\section*{Continuum dissolution of the two-electron Dirac--Coulomb operator}

\paragraph{Conventions.}
Units are $\hbar=m=c=1$, with $m$ the electron mass, so that energies are measured in $mc^2$, momenta in $mc$ and lengths in $\hbar/mc$. Energies include the rest energy. The scalar $\alpha$ is the fine-structure constant, and the Dirac matrices are
\begin{equation}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
with $\boldsymbol\sigma$ the Pauli matrices. The nucleus is a fixed point charge of atomic number $Z$. We write $\zeta=Z\alpha$ and $\gamma=\sqrt{1-\zeta^2}$, and require $0<\zeta<\sqrt3/2$. The operators are
\begin{equation}\label{eq:ops}
h_{\rm f}=-i\boldsymbol\alpha\cdot\nabla+\beta,\qquad
h=h_{\rm f}-\frac{\zeta}{r},\qquad
H_0=h_1+h_2,\qquad
H=H_0+\frac{\alpha}{r_{12}} .
\end{equation}
The last two act on antisymmetric sixteen-component functions. The unprojected Dirac--Coulomb operator $H$ is taken to be any self-adjoint operator that acts as in \eqref{eq:ops} on smooth functions whose compact support avoids $r_1=0$, $r_2=0$ and $r_{12}=0$.

The spectral theorem for the Dirac hydrogen atom may be used: in the stated range of $\zeta$ the operator $h$ is self-adjoint, and its spectrum consists of the continua $(-\infty,-1]$ and $[1,\infty)$ and of the Sommerfeld levels. These levels have finite degeneracy, lie in $[\gamma,1)$ and accumulate at $1$.

\subsection*{Problem 1. One-electron states}

(a) Find the normalised plane-wave spinors of $h_{\rm f}$ for both signs of the energy. (b) Construct the eigenfunction of $h$ with energy $\gamma$. Find its $\langle1/r\rangle$ and its normalisation constant for small $\zeta$.

\paragraph{Solution.}
(a) On $e^{i\mathbf k\cdot\mathbf r}$ the free operator is the matrix $\boldsymbol\alpha\cdot\mathbf k+\beta$. Its square is $1+k^2$ and its trace vanishes, so its eigenvalues are $\varepsilon=\pm\sqrt{1+k^2}$, each twice. For $k\ne0$ and either sign, the eigenvectors are the columns of the $4\times2$ matrix
\begin{equation}\label{eq:u}
u(\varepsilon,\mathbf k)=n\begin{pmatrix}1\\ \boldsymbol\sigma\cdot\mathbf k/(\varepsilon+1)\end{pmatrix},\qquad
n^2=\frac{\varepsilon+1}{2\varepsilon}.
\end{equation}
Indeed $k^2=(\varepsilon+1)(\varepsilon-1)$ turns the upper row of the eigenvalue equation into $1+(\varepsilon-1)=\varepsilon$, the lower row holds identically, and $u^\dagger u=1$. For an electron at rest with $\varepsilon=1$ we write $u_0$, which has upper block $1$ and lower block $0$. The same square gives the free resolvent
\begin{equation}\label{eq:G}
G(\varepsilon,\mathbf k)=(\varepsilon-\boldsymbol\alpha\cdot\mathbf k-\beta)^{-1}
=\frac{\varepsilon+\boldsymbol\alpha\cdot\mathbf k+\beta}{\varepsilon^2-1-k^2}
\end{equation}
for $\varepsilon^2\ne1+k^2$.

(b) Try the $4\times2$ matrix
\begin{equation}\label{eq:psi}
\psi=N\,g(r)\begin{pmatrix}1\\ i\,b\,\boldsymbol\sigma\cdot\hat{\mathbf r}\end{pmatrix},\qquad
g=r^{\gamma-1}e^{-\zeta r},
\end{equation}
whose columns are the two spin states. The two rows of $h\psi=\varepsilon\psi$ are
\begin{equation}
\Big(1-\frac\zeta r\Big)g+b\Big(g'+\frac{2g}{r}\Big)=\varepsilon g,\qquad
-g'-b\Big(1+\frac\zeta r\Big)g=\varepsilon b\,g .
\end{equation}
Insert $g'/g=(\gamma-1)/r-\zeta$. The terms in $1/r$ require $b=\zeta/(1+\gamma)=(1-\gamma)/\zeta$, and these two values agree because $\gamma^2+\zeta^2=1$. The constant terms of both rows then give $\varepsilon=\gamma$.

The density $\psi^\dagger\psi=N^2(1+b^2)g^2$ is spherical and independent of spin. The radial distribution is proportional to $r^{2\gamma}e^{-2\zeta r}$, and one integration by parts gives
\begin{equation}\label{eq:invr}
\langle1/r\rangle=\zeta/\gamma .
\end{equation}
For $\zeta\to0$ we have $\gamma\to1$ and $b\to0$, so that $N^2=\zeta^3/\pi$ to leading order.

\subsection*{Problem 2. The spectrum without repulsion}

(a) Show that the sums of one positive and one negative continuum energy cover the real line. (b) Determine which continua of $H_0$ are degenerate with the level $1s^2$.

\paragraph{Solution.}
(a) The operators $h_1$ and $h_2$ commute, so a Slater determinant of two one-electron states has the sum of their energies. For any real $E$ put
\begin{equation}\label{eq:pair}
\varepsilon_\pm=\frac E2\pm w,\qquad w>1+\frac{|E|}{2}.
\end{equation}
Then $\varepsilon_+>1$, $\varepsilon_-<-1$ and $\varepsilon_++\varepsilon_-=E$. The two states belong to different continua, so their determinant does not vanish. Hence the spectrum of $H_0$ is the whole real line. Each $E$ is reached for a half-line of values of $w$: one electron can rise by any amount if the other sinks by the same amount. In particular, every level with two bound electrons is degenerate with a continuum.

(b) With $\chi_s$ the normalised spin singlet, the $1s^2$ state and its energy are
\begin{equation}
\Psi_0=\psi(\mathbf r_1)\otimes\psi(\mathbf r_2)\,\chi_s,\qquad E_0=2\gamma .
\end{equation}
The pairs with at least one continuum electron fall into five classes:
\begin{center}
\begin{tabular}{ll}
one-electron states & total energy\\ \hline
both in the positive continuum & $E\ge2$\\
bound and positive continuum & $E\ge1+\gamma$\\
bound and negative continuum & $E<0$\\
both in the negative continuum & $E\le-2$\\
positive and negative continuum & every real $E$
\end{tabular}
\end{center}
Since $0<2\gamma<1+\gamma$, the first four classes miss $E_0$. The fifth contains it, with $\varepsilon_-\le-1$ and $\varepsilon_+=2\gamma-\varepsilon_-\ge1+2\gamma$.

\subsection*{Problem 3. The spectrum with repulsion}

Prove that the spectrum of $H$ is the whole real line. Use Weyl's criterion: $E$ belongs to the spectrum of a self-adjoint operator $H$ if there are normalised states $\Psi_L$ in its domain with $\|(H-E)\Psi_L\|\to0$. Deduce that $H$ has no lower bound and no isolated eigenvalue.

\paragraph{Solution.}
Given $E$, choose $\varepsilon_\pm$ by \eqref{eq:pair} and wave vectors with $k_\pm^2=\varepsilon_\pm^2-1$. Let $f$ be a real, smooth, normalised function that vanishes outside the unit ball, and put $K=\|\nabla f\|$. With a unit two-spinor $\chi$, form the normalised packets
\begin{equation}
\phi_\pm(\mathbf r)=L^{-3/2}f\Big(\frac{\mathbf r\mp2L\,\mathbf e_z}{L}\Big)\,
e^{i\mathbf k_\pm\cdot\mathbf r}\,u(\varepsilon_\pm,\mathbf k_\pm)\chi .
\end{equation}
They occupy two balls of radius $L$ whose centres lie at distance $2L$ on opposite sides of the nucleus.

In $(h_{\rm f}-\varepsilon_\pm)\phi_\pm$ the plane-wave part cancels, and what remains is $-i\boldsymbol\alpha\cdot\nabla$ acting on the envelope. Since $(\boldsymbol\alpha\cdot\mathbf a)^2=a^2$ for a real vector $\mathbf a$, this remainder has norm $K/L$. On the support of $\Phi=\phi_+(\mathbf r_1)\otimes\phi_-(\mathbf r_2)$ we have $r_1\ge L$, $r_2\ge L$ and $r_{12}\ge2L$. Each nuclear attraction therefore contributes at most $\zeta/L$ to $\|(H-E)\Phi\|$, and the repulsion at most $\alpha/2L$.

Now antisymmetrise: $\Psi_L=(1-P_{12})\Phi/\sqrt2$, where $P_{12}$ exchanges the electrons. The two terms have disjoint supports, and $H$ commutes with $P_{12}$ and does not enlarge a support. Thus $\Psi_L$ is normalised and has the same residual norm as $\Phi$. The triangle inequality gives
\begin{equation}\label{eq:weyl}
\|(H-E)\Psi_L\|\le\frac{2(K+\zeta)+\alpha/2}{L}.
\end{equation}
The right side tends to zero as $L\to\infty$, and $E$ was arbitrary. Hence
\begin{equation}\label{eq:spec}
\operatorname{spec}H=(-\infty,\infty).
\end{equation}
By the Schwarz inequality, $|\langle\Psi_L|H|\Psi_L\rangle-E|$ obeys the same bound. The expectation value of $H$ thus takes values below any given number, and minimising it yields no ground state. Moreover, the real line has no isolated point, so $H$ has no isolated eigenvalue: any eigenvalue would be embedded in the spectrum. No expansion in $\alpha$ or $\zeta$ has been used.

\subsection*{Problem 4. The coupling to the degenerate continuum}

Calculate the matrix element of $\alpha/r_{12}$ between $\Psi_0$ and a pair of continuum states of $h$ with the same total energy, one of positive energy and wave vector $\mathbf p$, the other of negative energy and wave vector $\mathbf q$. Keep the leading power of $\zeta$ at fixed $\mathbf p$ and $\mathbf q$, and show that the element does not vanish.

\paragraph{Solution.}
\emph{Kinematics.} To leading order $E_0=2$, and \eqref{eq:pair} gives
\begin{equation}
\varepsilon_\pm=1\pm w,\qquad p^2=w(w+2),\qquad q^2=w(w-2),\qquad w>2 .
\end{equation}
Put $\mathbf P=\mathbf p+\mathbf q$, $x=P^2$ and $s=\sqrt{w^2-4}$. As the angle between $\mathbf p$ and $\mathbf q$ varies, $x$ runs between
\begin{equation}\label{eq:xpm}
x_\pm=(p\pm q)^2=2w(w\pm s).
\end{equation}
From $x_+x_-=16w^2$ and $x_+<4w^2$ it follows that $x>4$. The repulsion conserves total momentum, so the nucleus has to supply a momentum $P>2$.

\emph{Form factors.} Let $\varphi_\pm$ be the continuum states, normalised to unit plane-wave amplitude and written as $4\times2$ matrices. Write $\mathbf k_+=\mathbf p$, $\mathbf k_-=\mathbf q$, and let $u_\pm$, $n_\pm$ be the corresponding quantities of \eqref{eq:u}. Because $\Psi_0$ is antisymmetric, its element with the normalised determinant is $\sqrt2$ times its element $M$ with the plain product. Expanding $1/r_{12}$ in plane waves gives
\begin{equation}\label{eq:Mdef}
M=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi\alpha}{k^2}\,F_+(\mathbf k)\otimes F_-(-\mathbf k)\,\chi_s,\qquad
F_\pm(\mathbf k)=\int\varphi_\pm^\dagger\,e^{i\mathbf k\cdot\mathbf r}\,\psi\,d^3r .
\end{equation}
The four components of $M$ belong to the four final spin states.

The function $\psi$ varies on the length $1/\zeta$, so to leading order its Fourier transform acts as $N(2\pi)^3\delta(\mathbf k)u_0$. Inserting this on the right of $\psi=(\gamma-h_{\rm f})^{-1}(-\zeta/r)\psi$ gives the tail $-4\pi\zeta N\,G(1,\mathbf k)u_0/k^2$ at fixed $k\ne0$. The first Born correction to $\varphi_\pm$ is of the same order in $\zeta$ and contains $G(\varepsilon_\pm,\mathbf k)$. Together they give
\begin{equation}
F_\pm(\mathbf k)=N u_\pm^\dagger\Big\{(2\pi)^3\delta(\mathbf k-\mathbf k_\pm)
-\frac{4\pi\zeta}{|\mathbf k_\pm-\mathbf k|^2}\big[G(1,\mathbf k_\pm-\mathbf k)+G(\varepsilon_\pm,\mathbf k)\big]\Big\}u_0 .
\end{equation}
In \eqref{eq:Mdef} the product of the two delta functions requires $\mathbf P=0$ and drops out. The leading terms contain one delta function each, which sets $\mathbf k=-\mathbf q$ or $\mathbf k=\mathbf p$:
\begin{equation}\label{eq:Ma}
M=-\frac{(4\pi)^2\alpha\zeta N^2n_+n_-}{x}\Big(\frac{a_+}{q^2}+\frac{a_-}{p^2}\Big)\chi_s,
\end{equation}
where $a_+$ acts on the first spin, $a_-$ on the second, and
\begin{equation}
n_\pm a_\pm=u_\pm^\dagger\big[G(1,\mathbf P)+G(\varepsilon_\pm,\mathbf k_\pm-\mathbf P)\big]u_0 .
\end{equation}

\emph{Spin algebra.} By \eqref{eq:G} the two resolvents have the denominators $-x$ and $\pm(p^2-q^2)=\pm4w$. Neither vanishes, so the choice of incoming or outgoing waves does not enter. Using $u_\pm^\dagger(\boldsymbol\alpha\cdot\mathbf k_\pm+\beta)=\varepsilon_\pm u_\pm^\dagger$ and $\beta u_0=u_0$, we find
\begin{equation}
n_\pm a_\pm=u_\pm^\dagger\Big[-\frac{2+\boldsymbol\alpha\cdot\mathbf P}{x}\pm\frac{2\varepsilon_\pm-\boldsymbol\alpha\cdot\mathbf P}{4w}\Big]u_0 .
\end{equation}
Define $\mathbf D=\mathbf p\times\mathbf q$. Equation \eqref{eq:u} gives $u_\pm^\dagger u_0=n_\pm$ and
\begin{equation}
u_\pm^\dagger\,\boldsymbol\alpha\cdot\mathbf P\,u_0=n_\pm\frac{\mathbf k_\pm\cdot\mathbf P\pm i\boldsymbol\sigma\cdot\mathbf D}{\varepsilon_\pm+1}.
\end{equation}
With $\mathbf k_\pm\cdot\mathbf P=(x\pm4w)/2$ and $\varepsilon_\pm+1=\pm k_\pm^2/w$ this yields
\begin{equation}
a_\pm=-\frac2x+\frac{w\pm1}{2w}-\frac{x\pm4w}{4xk_\pm^2}\Big[\frac{x\pm4w}{2}\pm i\boldsymbol\sigma\cdot\mathbf D\Big].
\end{equation}
On the singlet $\boldsymbol\sigma_2\chi_s=-\boldsymbol\sigma_1\chi_s$. Collecting terms in \eqref{eq:Ma} gives
\begin{equation}\label{eq:M}
M=-\frac{(4\pi)^2\alpha\zeta N^2n_+n_-}{x\,p^2q^2}\Big(S-\frac i2\,\boldsymbol\sigma_1\cdot\mathbf D\Big)\chi_s,\qquad
S=w^2+2-\frac x4-\frac{8w^2}{x}.
\end{equation}
The vector $\boldsymbol\sigma_1\cdot\mathbf D\,\chi_s$ is a triplet of norm $D$, orthogonal to $\chi_s$. Hence $\|M\|^2$ is proportional to $S^2+D^2/4$, which is positive whenever $\mathbf p$ and $\mathbf q$ are not collinear. The repulsion does couple the bound level to the continuum at its own energy.

\subsection*{Problem 5. The width}

Use Fermi's golden rule, that is, second order in the repulsion, with the amplitude \eqref{eq:M} to find the width $\Gamma$ of the level $1s^2$ to leading order in $\zeta$.

\paragraph{Solution.}
By Problem 2(b) the open channels are the pairs of one positive and one negative continuum state. With the factor $(\sqrt2)^2$ from antisymmetry,
\begin{equation}
\Gamma=2\pi\cdot2\int\frac{d^3p\,d^3q}{(2\pi)^6}\,\|M\|^2\,\delta(\varepsilon_++\varepsilon_--2).
\end{equation}
Trade the angle between the wave vectors for $x$ and integrate over the other three angles. The measure becomes $4\pi^2\varepsilon_+|\varepsilon_-|\,d\varepsilon_+\,d|\varepsilon_-|\,dx$, and the delta function leaves one energy integral, over $w$. Now use $\varepsilon_+|\varepsilon_-|\,n_+^2n_-^2=(w^2-4)/4$, $p^2q^2=w^2(w^2-4)$ and $N^4=\zeta^6/\pi^2$:
\begin{equation}\label{eq:GJ}
\Gamma=\frac{16}{\pi}\,\alpha^2\zeta^8\int_2^\infty\frac{J(w)\,dw}{w^4(w^2-4)},\qquad
J=\int_{x_-}^{x_+}\Big(S^2+\frac{D^2}{4}\Big)\frac{dx}{x^2}.
\end{equation}
From $\mathbf p\cdot\mathbf q=x/2-w^2$ we have $D^2=w^2x-4w^2-x^2/4$, and so
\begin{equation}
S^2+\frac{D^2}{4}=w^4+7w^2+4-\frac{(w^2+4)x}{4}-\frac{16w^2(w^2+2)}{x}+\Big(\frac{8w^2}{x}\Big)^2.
\end{equation}
Put $w=2\cosh t$, so that $s=2\sinh t$ and $\ln(x_+/x_-)=2t$. Integrating term by term between the limits \eqref{eq:xpm} gives
\begin{equation}
J=\frac{s\,(w^4+5w^2+12)}{12w}-\frac{(w^2+4)\,t}{2}.
\end{equation}
Since $dw=s\,dt$, equation \eqref{eq:GJ} becomes
\begin{equation}
\Gamma=\frac{\alpha^2\zeta^8}{\pi}\int_0^\infty\Big[\frac{2}{3\cosh t}+\frac{5}{6\cosh^3t}+\frac{1}{2\cosh^5t}
-\frac{t\,(\cosh^2t+1)}{\cosh^4t\,\sinh t}\Big]dt .
\end{equation}
The first, third and fifth powers of $1/\cosh t$ have the integrals $\pi/2$, $\pi/4$ and $3\pi/16$. For the last term write
\begin{equation}
\frac{\cosh^2t+1}{\cosh^4t\,\sinh t}=\frac{2}{\sinh t}-\frac{2\sinh t}{\cosh^2t}-\frac{\sinh t}{\cosh^4t}.
\end{equation}
With $\int_0^\infty t\,dt/\sinh t=\pi^2/4$ and an integration by parts in each of the other two pieces, $t$ times this expression has the integral $\pi^2/2-\pi-\pi/12$. Adding all parts and restoring the energy unit,
\begin{equation}\label{eq:width}
\Gamma=\Big(\frac{ 55 }{32}-\frac\pi2\Big)\alpha^2(Z\alpha)^8\,mc^2=0.148\,\alpha^2(Z\alpha)^8\,mc^2 .
\end{equation}
The width is positive. In this order the state $\Psi_0$, evolving under $H$, decays at the rate $\Gamma/\hbar$ into pairs in which both electrons are unbound. This is the continuum dissolution of Brown and Ravenhall.

The energy integral in \eqref{eq:GJ} shows how the width is shared among the final pairs with $\varepsilon_\pm=1\pm w$. The figure gives this distribution, $d\Gamma/dw$, in units of $\alpha^2\zeta^8$, in which it is independent of $Z$ to leading order. It rises steeply from the threshold $w=2$, peaks near $w=2.5$ and then approaches $4/(3\pi w^2)$ from below, so the width is finite although one electron can rise, and the other sink, by any amount.

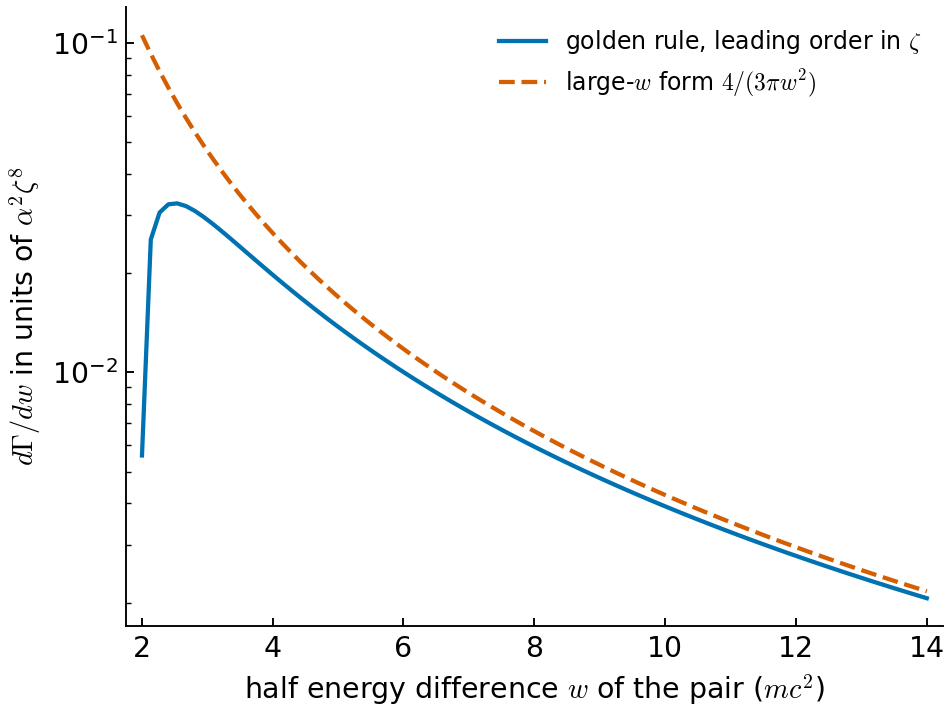

\subsection*{Problem 6. Removing the negative continuum}

Let $\Lambda$ project on the positive part of the spectrum of $h$. Let $H_+$ be the operator defined by the quadratic form of $\Lambda_1\Lambda_2H\Lambda_1\Lambda_2$ on the range of $\Lambda_1\Lambda_2$. Show that $H_+$ is bounded below, and give a sufficient condition for its lowest energy $E_+$ to be an isolated eigenvalue.

\paragraph{Solution.}
On this range each electron has an energy of at least $\gamma$, so $H_0\ge2\gamma$. Below any energy smaller than $1+\gamma$ there are finitely many states of $H_0$, because both electrons must then occupy levels a finite distance below $1$. The repulsion is a nonnegative operator. By the min--max principle, $H_+\ge2\gamma$, and the essential spectrum of $H_+$ does not begin below $1+\gamma$.

The state $\Psi_0$ lies in the range and serves as a trial function. By the shell theorem, the spherical cloud of one electron produces at radius $r$ a potential energy of at most $\alpha/r$ for the other. Averaging with \eqref{eq:invr} gives
\begin{equation}\label{eq:bounds}
2\gamma\le E_+\le2\gamma+\frac{\alpha\zeta}{\gamma}.
\end{equation}
Therefore $E_+$ lies below the essential spectrum, and is an isolated eigenvalue, if
\begin{equation}\label{eq:cond}
\frac{\alpha\zeta}{\gamma}<1-\gamma .
\end{equation}
The projection removes the final states of Problem 5, since each of them has one electron in the negative continuum.

\subsection*{Problem 7. Helium-like lead}

Take $Z=82$ in the model of a fixed point nucleus. (a) Find the energy of the level $1s^2$ of $H_0$, its distance from the ionisation threshold, and the degenerate continuum pair with $w=3$. (b) For $f\propto\exp[-1/(1-r^2)]$ in the unit ball, find a packet radius that guarantees $\|(H-E_0)\Psi_L\|\le1$ eV. (c) Evaluate the lowest-order width. (d) Compare $H$ with $H_+$.

\paragraph{Solution.}
(a) Here $\zeta=0.5984$, which is below $\sqrt3/2$, and $\gamma=0.8012$. With $mc^2=511.0$ keV,
\begin{equation}
E_0=2\gamma\,mc^2=818.8\ \text{keV},\qquad
(1+\gamma)\,mc^2=920.4\ \text{keV}.
\end{equation}
The level lies $101.6$ keV below the ionisation threshold. It is nevertheless degenerate with the mixed continuum, whose pairs begin at $\varepsilon_-=-mc^2$ and $\varepsilon_+=(1+2\gamma)mc^2=1329.8$ keV. For $w=3$, equation \eqref{eq:pair} gives
\begin{equation}
\varepsilon_+=1942.4\ \text{keV},\qquad
\varepsilon_-=-1123.6\ \text{keV},
\end{equation}
whose sum is $E_0$.

(b) Radial quadrature of $K^2=\int_0^1f'^2r^2\,dr\big/\int_0^1f^2r^2\,dr$ gives $K=3.51$. For a tolerance $\delta E=1$ eV, the bound \eqref{eq:weyl} is met by
\begin{equation}
L=\Big[2(K+\zeta)+\frac\alpha2\Big]\frac{\hbar c}{\delta E}=1620\ \text{nm}.
\end{equation}
This state has the energy of the $1s^2$ level to within the tolerance, although both electrons are at least that far from the nucleus. The same radius serves for any other real energy in place of $E_0$.

(c) At the value of $\zeta$ for lead, the lowest-order formula \eqref{eq:width} gives
\begin{equation}
\Gamma=66\ \text{meV},\qquad \hbar/\Gamma=9.9\ \text{fs}.
\end{equation}
These two numbers belong to the model operator $H$, under the premises of the golden rule and of the leading power of $Z\alpha$.

(d) The bound on the repulsion is $(\alpha\zeta/\gamma)mc^2=2.78$ keV, less than $(1-\gamma)mc^2=101.6$ keV, so condition \eqref{eq:cond} holds. By \eqref{eq:bounds} the projected operator has an isolated ground level with
\begin{equation}
818.8\ \text{keV}\le E_+\le821.6\ \text{keV},
\end{equation}
at least $98.8$ keV below its essential spectrum. For the unprojected operator, by \eqref{eq:spec}, this interval and every energy above and below it belong to the spectrum. The Dirac--Coulomb operator of helium-like lead is thus unbounded below and has no isolated bound state.